# Occupation of a weakly coupled level

An orbital at energy $\epsilon$ is attached by a coupling $v$ to an atomic chain with 1 eV hopping. If the coupling is weak, its equilibrium occupation should be close to the Fermi function $f(\epsilon)$. The figure tests this for independent electrons; in a real orbital, the neglected repulsion could change the occupations strongly.

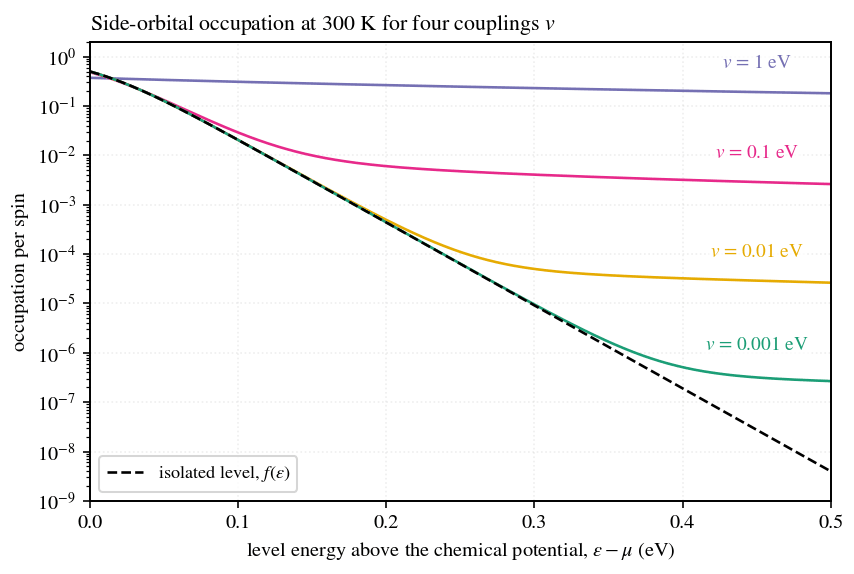

Follow the pink curve to where it stands a factor of two above the dashed line, near 0.12 eV. Up to there, $f$ is good to within that factor. Beyond it, the occupation comes mainly from filled chain states that contain a little of the orbital. For small $v$ and $\epsilon-\mu\gg kT$,

$$n\approx f(\epsilon)+v^2K(\epsilon),\qquad K(\epsilon)=\int_{-\infty}^{\mu}\frac{\rho(E)}{(\epsilon-E)^2}\,dE,$$

where $\rho$ is the density of states at the attachment site without the orbital.

The factor-of-two limit lies where the two terms are equal. Since $f$ falls exponentially and $K$ only slowly, a tenfold smaller $v$ extends the range by about $2kT\ln 10=0.12$ eV. Check this step on the yellow and green curves: it comes out slightly longer, because $K$ also falls. The purple curve stays within a factor of two up to about 0.04 eV, but only because it crosses the dashed line there; it is nearly flat and does not follow $f$.